# Harmonic transition-state prefactor of an adsorbate reaction

## Question

A GeH$_2$ fragment sits on a Ge(100) surface and loses its hydrogen as H$_2$ by passing over one saddle of the potential energy. The fragment has $N$ vibrational modes at its minimum, with frequencies $\nu_i$. At the saddle it has $N-1$ modes with real frequencies $\nu_j^\ddagger$ and one unstable mode. Show from classical statistical mechanics that the rate constant is

$$k=\frac{\prod_{i=1}^{N}\nu_i}{\prod_{j=1}^{N-1}\nu_j^{\ddagger}}\;e^{-E/k_{\mathrm B}T},$$

where $E$ is the potential energy of the saddle minus that of the minimum. Explain why the prefactor contains no Planck constant, and evaluate the rate of a model fragment at 550 K. (30 marks)

## Premises and conventions

**Coordinates.** The surface atoms are held fixed, and the atoms of the fragment move. Let $x_a$ be their Cartesian coordinates, with $a=1,\dots,N$, and let $m_a$ be the mass belonging to $x_a$. Three moving atoms give $N=9$. The mass-weighted coordinates are $q_a=\sqrt{m_a}\,x_a$, with momenta $p_a=\dot q_a$. In these coordinates the Hamiltonian is

$$H=\tfrac12\sum_{a=1}^{N}p_a^2+V(q).$$

**Symbols.** $\beta=1/(k_{\mathrm B}T)$; $k$ without a subscript is the rate constant; $\omega=2\pi\nu$ is an angular frequency and $\nu$ an ordinary one. A double dagger marks the saddle, and a zero marks the minimum.

The derivation rests on five premises.

1. **Classical motion.** The atoms obey classical mechanics with the Hamiltonian $H$.
2. **One minimum, one exit.** The reactant region holds one lowest point $q_0$, where all $N$ eigenvalues of the mass-weighted Hessian $K_{ab}=\partial^2V/\partial q_a\partial q_b$ are positive. The exit leads over one saddle $q^\ddagger$, where one eigenvalue is negative and $N-1$ are positive.
3. **Thermal reactant.** Phase-space points in the reactant region, including those about to leave it, are distributed in proportion to $e^{-\beta H}$.
4. **No return.** A trajectory that crosses the dividing surface outward has reacted and does not come back.
5. **Harmonic integrals.** In the configuration integrals, $V$ is replaced by its quadratic expansion about $q_0$ or $q^\ddagger$, and the Gaussian integrals run to infinity.

## (a) The rate constant as a flux (4 marks)

Let $n$ be the unit eigenvector of $K^\ddagger$ that belongs to the negative eigenvalue, pointing from reactant to product. Define

$$s(q)=n\cdot(q-q^\ddagger).$$

The dividing surface $S$ is the plane $s=0$, and the reactant region is $s<0$. The velocity normal to $S$ is $\dot s=n\cdot p\equiv p_s$, because $\dot q=p$ in mass-weighted coordinates.

Let $P(t)$ be the probability that the fragment is still a reactant. By premise 3 the phase-space density in the region is

$$\rho=P(t)\,\frac{e^{-\beta H}}{\mathcal Z},\qquad \mathcal Z=\int_{s<0}dq\,dp\;e^{-\beta H}.$$

During a short time $dt$, the points that cross $S$ with normal velocity $p_s>0$ are those within a distance $p_s\,dt$ in front of it. The probability that crosses is therefore the integral of $\rho\,p_s\,dt$ over $S$ and over all momenta with $p_s>0$. By premise 4 each crossing removes its share of $P$ once. Hence

$$\frac{dP}{dt}=-kP,\qquad
k=\frac{1}{\mathcal Z}\int dq\,dp\;\delta(s)\,p_s\,\theta(p_s)\,e^{-\beta H}.\tag{1}$$

Here $\theta$ is the unit step function. The delta function reduces the volume integral to an integral over $S$ with no further factor, since $|\nabla s|=|n|=1$.

## (b) The momentum integrals (3 marks)

Rotate the momentum axes so that one of them lies along $n$. A rotation has unit Jacobian and leaves $\sum_a p_a^2$ unchanged, so the integrals in (1) factorise. The momentum along $n$ contributes to the numerator

$$\int_0^\infty p_s\,e^{-\beta p_s^2/2}\,dp_s=\Big[-\frac1\beta e^{-\beta p_s^2/2}\Big]_0^\infty=\frac1\beta .$$

Each of the other $N-1$ momenta contributes $\sqrt{2\pi/\beta}$ to the numerator. In the denominator all $N$ momenta contribute this factor. After cancellation one factor is left below:

$$\frac{1/\beta}{\sqrt{2\pi/\beta}}=\frac{1}{\sqrt{2\pi\beta}} .$$

The rate constant becomes

$$k=\frac{1}{\sqrt{2\pi\beta}}\;\frac{Z_S}{Z_R},\qquad
Z_S=\int_S d^{N-1}q\;e^{-\beta V},\qquad
Z_R=\int_{s<0}d^Nq\;e^{-\beta V}.\tag{2}$$

The first factor is the mean outward velocity, with inward-moving points counted as zero. The second is the probability density, per unit length along $n$, of finding the reactant at $S$.

## (c) The integral about the minimum (3 marks)

The matrix $K^0$ is real and symmetric, so an orthogonal change of axes diagonalises it. Let $Q_i$ be the resulting normal coordinates, measured from $q_0$. The gradient vanishes at the minimum, and the expansion is

$$V\simeq V_0+\tfrac12\sum_{i=1}^{N}\omega_i^2Q_i^2 .$$

The equation of motion $\ddot Q_i=-\omega_i^2Q_i$ identifies $\omega_i$ as the angular frequency of mode $i$. The change of axes has unit Jacobian. With premise 5,

$$Z_R=e^{-\beta V_0}\prod_{i=1}^{N}\int_{-\infty}^{\infty}e^{-\beta\omega_i^2Q_i^2/2}\,dQ_i
=e^{-\beta V_0}\Big(\frac{2\pi}{\beta}\Big)^{N/2}\frac{1}{\prod_{i=1}^N\omega_i}.\tag{3}$$

A softer mode has a smaller $\omega_i$ and occupies more configuration space. It raises $Z_R$ and so lowers the rate.

## (d) The integral over the dividing surface (3 marks)

The gradient also vanishes at the saddle. Let $-\omega_b^2$ be the negative eigenvalue of $K^\ddagger$, and let $Q_j^\ddagger$ be the normal coordinates of the other $N-1$ modes. Then

$$V\simeq V^\ddagger-\tfrac12\omega_b^2s^2+\tfrac12\sum_{j=1}^{N-1}(\omega_j^\ddagger)^2(Q_j^\ddagger)^2 .$$

No product $sQ_j^\ddagger$ appears, because $n$ is an eigenvector of $K^\ddagger$ and the other eigenvectors are orthogonal to it. These other eigenvectors span $S$. Setting $s=0$ removes the unstable term and leaves $N-1$ convergent Gaussians:

$$Z_S=e^{-\beta V^\ddagger}\Big(\frac{2\pi}{\beta}\Big)^{(N-1)/2}\frac{1}{\prod_{j=1}^{N-1}\omega_j^\ddagger}.\tag{4}$$

The curvature $\omega_b$ along the reaction path does not enter $Z_S$.

## (e) Assembly of the result (3 marks)

The ratio of (4) to (3), with $E=V^\ddagger-V_0$, is

$$\frac{Z_S}{Z_R}=\sqrt{\frac{\beta}{2\pi}}\;\frac{\prod_{i=1}^N\omega_i}{\prod_{j=1}^{N-1}\omega_j^\ddagger}\;e^{-\beta E}.$$

Insertion into (2) gives the numerical factor

$$\frac{1}{\sqrt{2\pi\beta}}\sqrt{\frac{\beta}{2\pi}}=\frac1{2\pi},$$

and therefore

$$k=\frac{1}{2\pi}\,\frac{\prod_{i=1}^N\omega_i}{\prod_{j=1}^{N-1}\omega_j^\ddagger}\;e^{-\beta E}.\tag{5}$$

Now substitute $\omega=2\pi\nu$. The numerator supplies $(2\pi)^N$ and the denominator $(2\pi)^{N-1}$. Their ratio $2\pi$ cancels the prefactor $1/2\pi$:

$$\boxed{\;k=A\,e^{-E/k_{\mathrm B}T},\qquad A=\frac{\prod_{i=1}^N\nu_i}{\prod_{j=1}^{N-1}\nu_j^\ddagger}\;}\tag{6}$$

An answer that uses angular frequencies must keep the factor $1/2\pi$ of (5).

## (f) Checks and consequences (4 marks)

**Dimension.** There is one more frequency above than below, so $A$ has the dimension of a frequency.

**One mode.** For $N=1$ the lower product is empty and equals 1. The result is $k=\nu_1e^{-\beta E}$: the oscillator approaches the exit $\nu_1$ times per unit time, and the Boltzmann factor weights the approaches that reach the top.

**Temperature.** $A$ does not depend on $T$. The slope of an Arrhenius plot is therefore

$$-\frac{d\ln k}{d\beta}=E,$$

which is the difference of potential energies, without zero-point energies.

**Masses.** Let $F_{ab}=\partial^2V/\partial x_a\partial x_b$ be the Cartesian force constants. Since $K_{ab}=F_{ab}/\sqrt{m_am_b}$, the determinants obey $\det K=\det F/\prod_am_a$. The eigenvalue products at the two stationary points are thus

$$\prod_{i=1}^N\omega_i^2=\frac{\det F^0}{\prod_am_a},\qquad
\omega_b^2\prod_{j=1}^{N-1}(\omega_j^\ddagger)^2=\frac{|\det F^\ddagger|}{\prod_am_a}.$$

Divide the first by the second and take the root. The masses cancel on the right, and with $\nu_b=\omega_b/2\pi$ equation (5) becomes

$$A=\nu_b\,\sqrt{\frac{\det F^0}{|\det F^\ddagger|}}.\tag{7}$$

If $V(x)$ is the same for two isotopes, their classical rates at equal temperature stand in the ratio of their $\nu_b$. Equation (7) does not contradict the absence of $\omega_b$ from (6). It expresses the same number through determinants that contain the unstable curvature.

**Several exits.** If the reactant region has $g$ exits related by symmetry, each carries the same outward flux. The fluxes add, and the total rate constant is $gk$.

## (g) Planck's constant and the condition for classical modes (5 marks)

Divide the phase-space integrals above and below in (1) by $h^N$. This changes nothing in $k$, but it turns the factors into partition functions. Each bound mode gives

$$z(\nu)=\frac1h\int dQ\,dp\;e^{-\beta(p^2+\omega^2Q^2)/2}=\frac{1}{h}\,\frac{2\pi}{\beta\omega}=\frac{1}{\beta h\nu}.$$

The motion across $S$ gives $\frac1h\cdot\frac1\beta=k_{\mathrm B}T/h$. Hence

$$k=\frac{k_{\mathrm B}T}{h}\;\frac{\prod_{j=1}^{N-1}z(\nu_j^\ddagger)}{\prod_{i=1}^{N}z(\nu_i)}\;e^{-\beta E}.\tag{8}$$

The powers of $h$ are $-1$ from the crossing, $-(N-1)$ from the saddle modes and $+N$ from the modes at the minimum. Their sum is zero. The powers of $T$ cancel in the same way, and (8) returns to (6).

The cancellation needs classical partition functions. To test that premise, let the bound modes be quantum oscillators with levels $h\nu(n+\tfrac12)$, and keep the motion across $S$ classical, without tunnelling. With $u=\beta h\nu$ the geometric series gives

$$z_q(\nu)=\sum_{n=0}^\infty e^{-u(n+1/2)}=\frac{e^{-u/2}}{1-e^{-u}}=\frac{1}{2\sinh(u/2)} .$$

Using $z_q$ in place of $z$ in (8) defines a rate constant $k_q$. Its ratio to the classical one is

$$\Gamma=\frac{k_q}{k}=\prod_{i=1}^{N}\frac{\sinh(u_i/2)}{u_i/2}\;\prod_{j=1}^{N-1}\frac{u_j^\ddagger/2}{\sinh(u_j^\ddagger/2)}.\tag{9}$$

Since $2\sinh(u/2)=u\,(1+u^2/24+\dots)$, the ratio for small $u$ is

$$\Gamma=1+\frac{1}{24}\Big[\sum_{i=1}^Nu_i^2-\sum_{j=1}^{N-1}(u_j^\ddagger)^2\Big]+O(u^4).$$

Planck's constant thus returns at second order, and $\Gamma\to1$ when every $h\nu/k_{\mathrm B}T$ tends to zero.

The quantum rate can also be written with a barrier between zero-point levels. The identity $2\sinh(u/2)=e^{u/2}(1-e^{-u})$ gives

$$k_q=\frac{k_{\mathrm B}T}{h}\,\frac{\prod_i(1-e^{-u_i})}{\prod_j(1-e^{-u_j^\ddagger})}\,e^{-\beta E_0},\qquad
E_0=E+\frac h2\Big(\sum_j\nu_j^\ddagger-\sum_i\nu_i\Big).\tag{10}$$

The energy $E_0$ belongs with the prefactor of (10), and $E$ belongs with the prefactor of (6). Putting $E_0$ into (6) changes the classical rate by $e^{\beta(E-E_0)}$, which differs in general from the factor $\Gamma$.

## (h) Numerical illustration: hydrogen loss at 550 K (5 marks)

The model has one GeH$_2$ fragment on a rigid Ge(100) surface and a single exit, so $N=9$ and $g=1$. The barrier is assumed to be $E=$ 1.7 eV. The wavenumbers $\tilde\nu=\nu/c$ in the table are also assumed. Modes 1 and 2 at the minimum represent the Ge–H stretches.

| Mode | Minimum, $\tilde\nu_i$ (cm$^{-1}$) | Saddle, $\tilde\nu_j^\ddagger$ (cm$^{-1}$) |
|---|---|---|
| 1 | 2050 | 1800 |
| 2 | 2000 | 1400 |
| 3 | 850 | 900 |
| 4 | 600 | 700 |
| 5 | 500 | 500 |
| 6 | 450 | 250 |
| 7 | 250 | 150 |
| 8 | 150 | 100 |
| 9 | 100 | unstable |

**Prefactor.** Nine factors of $c$ stand above and eight below, so one remains:

$$A=c\,\frac{\prod_{i=1}^{9}\tilde\nu_i}{\prod_{j=1}^{8}\tilde\nu_j^\ddagger}.$$

The quotient of the wavenumber products is 593 cm$^{-1}$, and $A=$ 1.78 × 10¹³ s$^{-1}$.

**Classical rate.** The thermal energy is $k_{\mathrm B}T=$ 47.4 meV, which gives $E/k_{\mathrm B}T=$ 35.9. Equation (6) yields

$k=$ 0.00470 s$^{-1}$.

Because $P(t)=e^{-kt}$, the mean lifetime of the fragment is $1/k=$ 213 s.

**Test of the classical premise.** For the two stretches at the minimum, $h\nu/k_{\mathrm B}T$ is 5.36 and 5.23. Both values exceed 1, so the small-$u$ condition of part (g) is not met. Equation (9) with all seventeen real frequencies gives $\Gamma=$ 1.91, and the rate with quantised bound modes is

$k_q=\Gamma k=$ 0.00899 s$^{-1}$.

The classical formula therefore underestimates the quantum-harmonic rate of this model.

**Choice of barrier.** The zero-point levels differ by $E_0=$ 1.63 eV. Had $E_0$ been put into the classical formula (6), the rate would have risen by the factor 4.50, which is larger than $\Gamma$. For this model the mixed expression overestimates $k_q$, while (6) with $E$ gives the classical rate and (10) with $E_0$ the quantum-harmonic one.

Both the quantum-harmonic rate and the mixed expression approach the classical rate as the temperature rises, but the mixed expression stays the higher of the two throughout the range shown. The figure plots their ratios to the classical $k$ of (6) against $T$, with the wavenumbers of the table held fixed; the barrier $E$ cancels from both ratios. The vertical line marks the temperature of the example, 550 K.

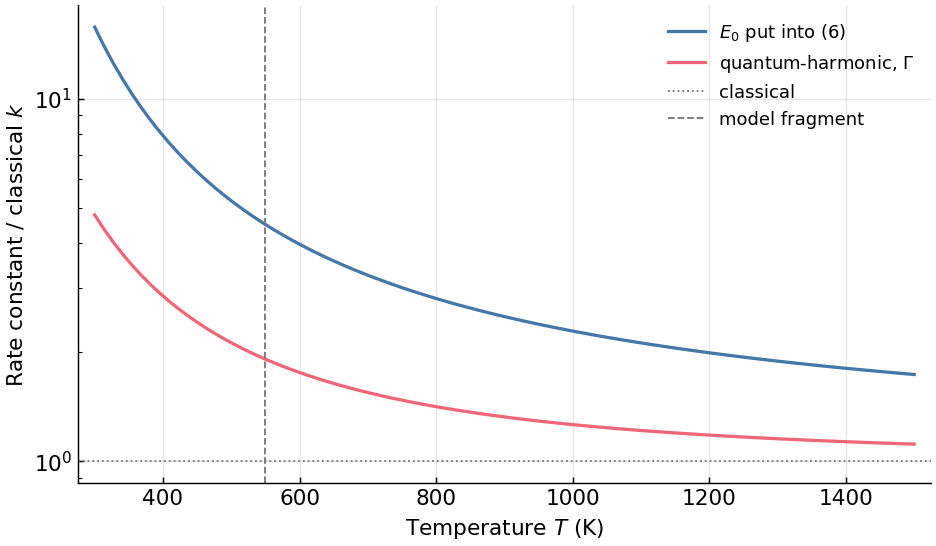

